# Breit–Rabi levels and clock fields: finding $A$ and $g$ for antimony-123 in silicon

## Model and data

We treat an isolated neutral $^{123}$Sb donor, with electron spin $S=1/2$ and nuclear spin $I=7/2$, in a static field $B\ge0$ along $z$. With spins in units of $\hbar$, the Hamiltonian is

$$H=g\mu_B B\,S_z+A\,\mathbf I\cdot\mathbf S .$$

The unknown parameters $g$ and $A$ are taken to be isotropic and positive. Quadrupole and nuclear Zeeman energies are left out; the last section restores the latter.

The levels form an upper and a lower branch. The readings below concern two unassigned lines, P and Q, that connect the branches and each reach their lowest frequency at a nonzero field. The readings are made for this exercise, so the inferred parameters belong to the model donor. Their errors are independent.

| Reading | Symbol | Value | Standard uncertainty |
|---|---|---|---|
| Lowest frequency of P in a field sweep | $f_1$ | 375.875 MHz | 0.002 MHz |
| Lowest frequency of Q in a field sweep | $f_2$ | 314.262 MHz | 0.002 MHz |
| Frequency of P at a fixed field | $f_3$ | 1036.1 MHz | 0.1 MHz |
| That fixed field | $B_3$ | 40.00 mT | 0.01 mT |

**Problem.** Assign the lines, infer $A$ and $g$, and predict with uncertainties the clock fields of the lines between the branches. A clock field is one at which a transition frequency has zero slope in $B$.

## Energy levels

Define

$$a=\frac Ah,\quad \gamma=\frac{g\mu_B}{h},\quad Z=\gamma B,\quad K=I+\tfrac12=4,\quad x=\frac{Z}{Ka}=\frac{2g\mu_BB}{A(2I+1)} .$$

The Hamiltonian conserves $m=m_S+m_I$. For $|m|<K$, the states $|m_S,m_I\rangle=|\tfrac12,m-\tfrac12\rangle$ and $|-\tfrac12,m+\tfrac12\rangle$ span the block

$$\frac{H_m}{h}=-\frac a4\,\mathbb 1+\frac12\begin{pmatrix}Z+ma & a\sqrt{K^2-m^2}\\ a\sqrt{K^2-m^2} & -Z-ma\end{pmatrix}.$$

Its eigenvalues are the Breit–Rabi levels of the upper ($+$) and lower ($-$) branches:

$$E_\pm(m)=-\frac A4\pm\frac{A(2I+1)}{4}R_m,\qquad R_m=\sqrt{1+\frac{4mx}{2I+1}+x^2}. \tag{1}$$

Each of $m=\pm K$ has a single, unmixed state, with energy $-A/4+(KA/2)(1\pm x)$. The factor $1-x$ changes sign at $x=1$, so it must not be replaced by a positive square root. Seven blocks and two unmixed states give 16 levels.

A transverse drive, proportional to $S_x$, changes $m$ by one. Between the branches, the transitions $(+,m)\leftrightarrow(-,m-1)$ and $(+,m-1)\leftrightarrow(-,m)$ share the frequency

$$\nu_m=\frac{Ka}{2}\,(R_m+R_{m-1}),\qquad m=-2,\dots,3. \tag{2}$$

We call this pair of transitions line $m$.

## Clock fields

A transition is insensitive to field changes to first order where its two levels have equal slopes. Put $\sin\varphi_m=m/K$ with $|\varphi_m|<\pi/2$. Then $R_m^2=(x+\sin\varphi_m)^2+\cos^2\varphi_m$, and

$$\frac{dR_m}{dx}=\frac{t_m}{\sqrt{1+t_m^2}},\qquad t_m=\frac{x+\sin\varphi_m}{\cos\varphi_m},\qquad \frac{d^2R_m}{dx^2}=\frac{\cos^2\varphi_m}{R_m^3}>0 .$$

Since $|dR_m/dx|<1$, no mixed level matches the slope of an unmixed one. The slope is an odd, strictly increasing function of $t_m$, so levels of opposite branches have equal slopes when $t_m=-t_{m-1}$.

This condition is linear in $x$. With $\alpha_m=(\varphi_m+\varphi_{m-1})/2$ and $\beta_m=(\varphi_m-\varphi_{m-1})/2$, its solution is

$$x_m^*=-\frac{\sin\alpha_m}{\cos\beta_m},\qquad B_m^*=\frac{Ka}{\gamma}\,x_m^* . \tag{3}$$

A positive field requires $\alpha_m<0$, which selects $m=0,-1,-2$. Within one branch the condition is $t_m=t_{m-1}$ instead, and its solution is $x=1/x_m^*$.

At $x_m^*$ we have $t_m=\tan\beta_m$, so $R_m=\cos\varphi_m/\cos\beta_m$ and $R_{m-1}=\cos\varphi_{m-1}/\cos\beta_m$. The clock frequency and the curvature $\kappa_m=d^2\nu_m/dB^2$ at that field follow:

$$\nu_m^*=Ka\cos\alpha_m,\qquad \kappa_m=\frac{\gamma^2\cos^3\beta_m}{2Ka}\left(\frac1{\cos\varphi_m}+\frac1{\cos\varphi_{m-1}}\right). \tag{4}$$

Because $\nu_m$ is convex in $B$, the clock frequency is the minimum of the line. It does not depend on $g$.

## Step 1: assign the lines

Both minima lie at nonzero field, so they are clock frequencies of two of the lines $m=0,-1,-2$. By (4), their ratio contains neither $A$ nor $g$. Since $f_2<f_1$, there are three candidates.

| Line P | Line Q | Predicted ratio $f_2/f_1$ |
|---|---|---|
| $m=0$ | $m=-1$ | 0.933051 |
| $m=0$ | $m=-2$ | 0.780111 |
| $m=-1$ | $m=-2$ | 0.836086 |

Write $u(\cdot)$ for a standard uncertainty and $u_f$ for that of each minimum. All errors are propagated to first order. The measured ratio $r=f_2/f_1$ has $u(r)=r\,u_f\sqrt{f_1^{-2}+f_2^{-2}}$, which gives $r$ = 0.836081 ± 0.000007.

The last candidate agrees within one standard uncertainty, and the others miss by more than a thousand. P is therefore line $-1$ and Q is line $-2$.

## Step 2: the hyperfine constant

The minima obey $f_1=k_1a$ and $f_2=k_2a$, where $k_1=4\cos\alpha_{-1}$ = 3.702459 and $k_2=4\cos\alpha_{-2}$ = 3.095574. Minimising $(f_1-k_1a)^2+(f_2-k_2a)^2$ gives a linear combination of the readings, whose error terms add in quadrature:

$$a=\frac{k_1f_1+k_2f_2}{k_1^2+k_2^2},\qquad u(a)=\frac{u_f}{\sqrt{k_1^2+k_2^2}} .$$

The result is **$A/h$ = 101.5201 ± 0.0004 MHz**. No field reading enters it.

## Step 3: the $g$ factor

Equation (1) gives $K^2a^2(R_m^2-R_{m-1}^2)=2aZ$. Dividing by $Ka(R_m+R_{m-1})=2\nu_m$ gives $Ka(R_m-R_{m-1})=aZ/\nu_m$. Adding the squares of this sum and this difference removes the roots:

$$\nu_m^2+\frac{a^2Z^2}{4\nu_m^2}=K^2a^2+(2m-1)\,aZ+Z^2 .$$

For $m=-1$ and $\nu_m=f_3$, this is a quadratic in $Z$. Because $f_3>4a$, its roots have opposite signs. The positive one is

$$Z_3=\frac{3a+\sqrt{9a^2+4q\,(f_3^2-16a^2)}}{2q},\qquad q=1-\frac{a^2}{4f_3^2}.$$

Thus $Z_3$ = 1119.1 MHz, $\gamma=Z_3/B_3$ = 27.978 MHz/mT, and $g=h\gamma/\mu_B$ = 1.9990.

## Step 4: carry the errors through

The slope of line P at the third reading is

$$s=\frac{\partial\nu_{-1}}{\partial Z}=\frac12\left(\frac{dR_{-1}}{dx}+\frac{dR_{-2}}{dx}\right),$$

which equals 0.9332. The frequency is homogeneous of degree one in $a$ and $Z$, so Euler's theorem gives $a\,\partial\nu_{-1}/\partial a=f_3-sZ_3$. Small errors are therefore related by

$$\delta f_3=(f_3-sZ_3)\frac{\delta a}{a}+sZ_3\left(\frac{\delta g}{g}+\frac{\delta B_3}{B_3}\right).$$

Define $w=f_3/(sZ_3)$, here 0.9921. Solving for $\delta g$, and using $B_m^*\propto a/g$ from (3), gives

$$\frac{\delta g}{g}=w\frac{\delta f_3}{f_3}+(1-w)\frac{\delta a}{a}-\frac{\delta B_3}{B_3},\qquad \frac{\delta B_m^*}{B_m^*}=w\left(\frac{\delta a}{a}-\frac{\delta f_3}{f_3}\right)+\frac{\delta B_3}{B_3}.$$

The errors of $a$, $f_3$ and $B_3$ are independent, so their contributions add in quadrature.

| Source | Contribution to $u(g)/g$ (ppm) | Contribution to $u(B_m^*)/B_m^*$ (ppm) |
|---|---|---|
| $a$ | 0.032 | 4.0 |
| $f_3$ | 96 | 96 |
| $B_3$ | 250 | 250 |
| Total | 268 | 268 |

The field reading is the largest contribution to both totals. The result is **$g$ = 1.9990 ± 0.0005**.

The factor $w$ diverges as $s\to0$, so the reading that fixes $g$ has to be taken away from a clock field.

## Step 5: predict the clock transitions

Equations (3) and (4), with $u(\nu_m^*)/\nu_m^*=u(a)/a$, give the following values. Line $0$ was not used in the fit.

| Line $m$ | $x_m^*$ | $B_m^*$ (mT) | $\nu_m^*$ (MHz) | $\kappa_m$ (MHz/mT²) |
|---|---|---|---|---|
| $0$ | 0.12702 | 1.8435 ± 0.0005 | 402.8439 ± 0.0016 | 1.91 |
| $-1$ (P) | 0.38197 | 5.5439 ± 0.0015 | 375.8741 ± 0.0015 | 2.05 |
| $-2$ (Q) | 0.64174 | 9.3144 ± 0.0025 | 314.2630 ± 0.0013 | 2.47 |

Now let the field carry quasi-static Gaussian noise $\Delta B$, with zero mean and an assumed standard deviation $b$ = 0.01 mT. To leading order, the frequency at a clock field moves by $\kappa_m\Delta B^2/2$. Since $\langle\Delta B^4\rangle=3b^4$, this shift has mean $\kappa_mb^2/2$ and standard deviation $\kappa_mb^2/\sqrt2$.

Line P then has a spread of 0.15 kHz at its clock field, against $s\gamma b$ = 261 kHz at $B_3$. The mean shifts of the minima of P and Q are 0.10 kHz and 0.12 kHz, both below a tenth of $u_f$.

Where does each line become insensitive to the field? The plot shows $\nu_m$ from (2) against $B$ for $m=1,0,-1,-2$, with the fitted $A/h$ = 101.52 MHz and $g$ = 1.9990. All four lines start at $Ka$ = 406.1 MHz; line $1$ only rises, while lines $0$, $-1$ and $-2$ flatten into successively deeper minima at the marked clock fields, where P and Q touch the readings $f_1$ and $f_2$.

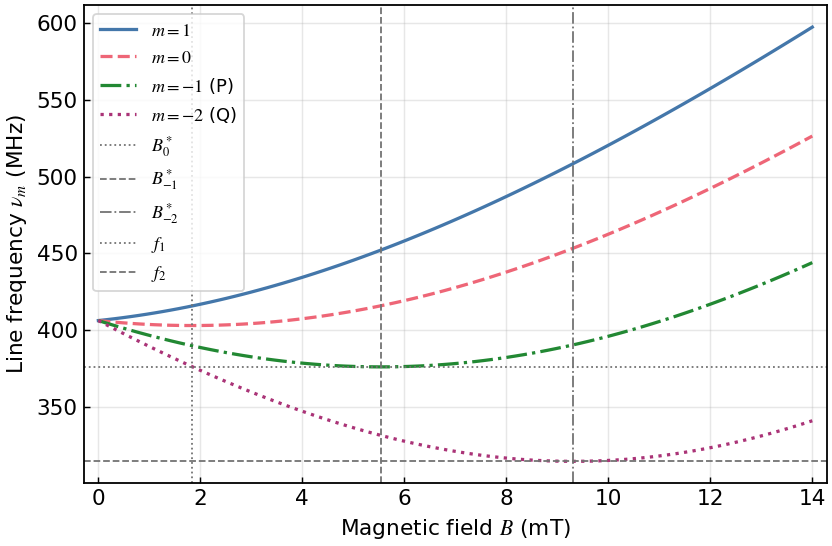

## Restoring the nuclear Zeeman energy

Add $-h\gamma_nBI_z$ to $H$, where $\gamma_n$ is the nuclear gyromagnetic ratio in frequency per field. Within a block $I_z=m-S_z$, so the term replaces $\gamma$ by $\gamma+\gamma_n$ and shifts both levels by $-h\gamma_nBm$.

The two transitions of line $m$ then lie at $\nu_m\mp\gamma_nB$, and their centre still obeys (2). If the readings are taken as these centres, the inferred $A$ and the clock fields of the centres are unchanged, and the quantity found in Step 3 is $g+h\gamma_n/\mu_B$.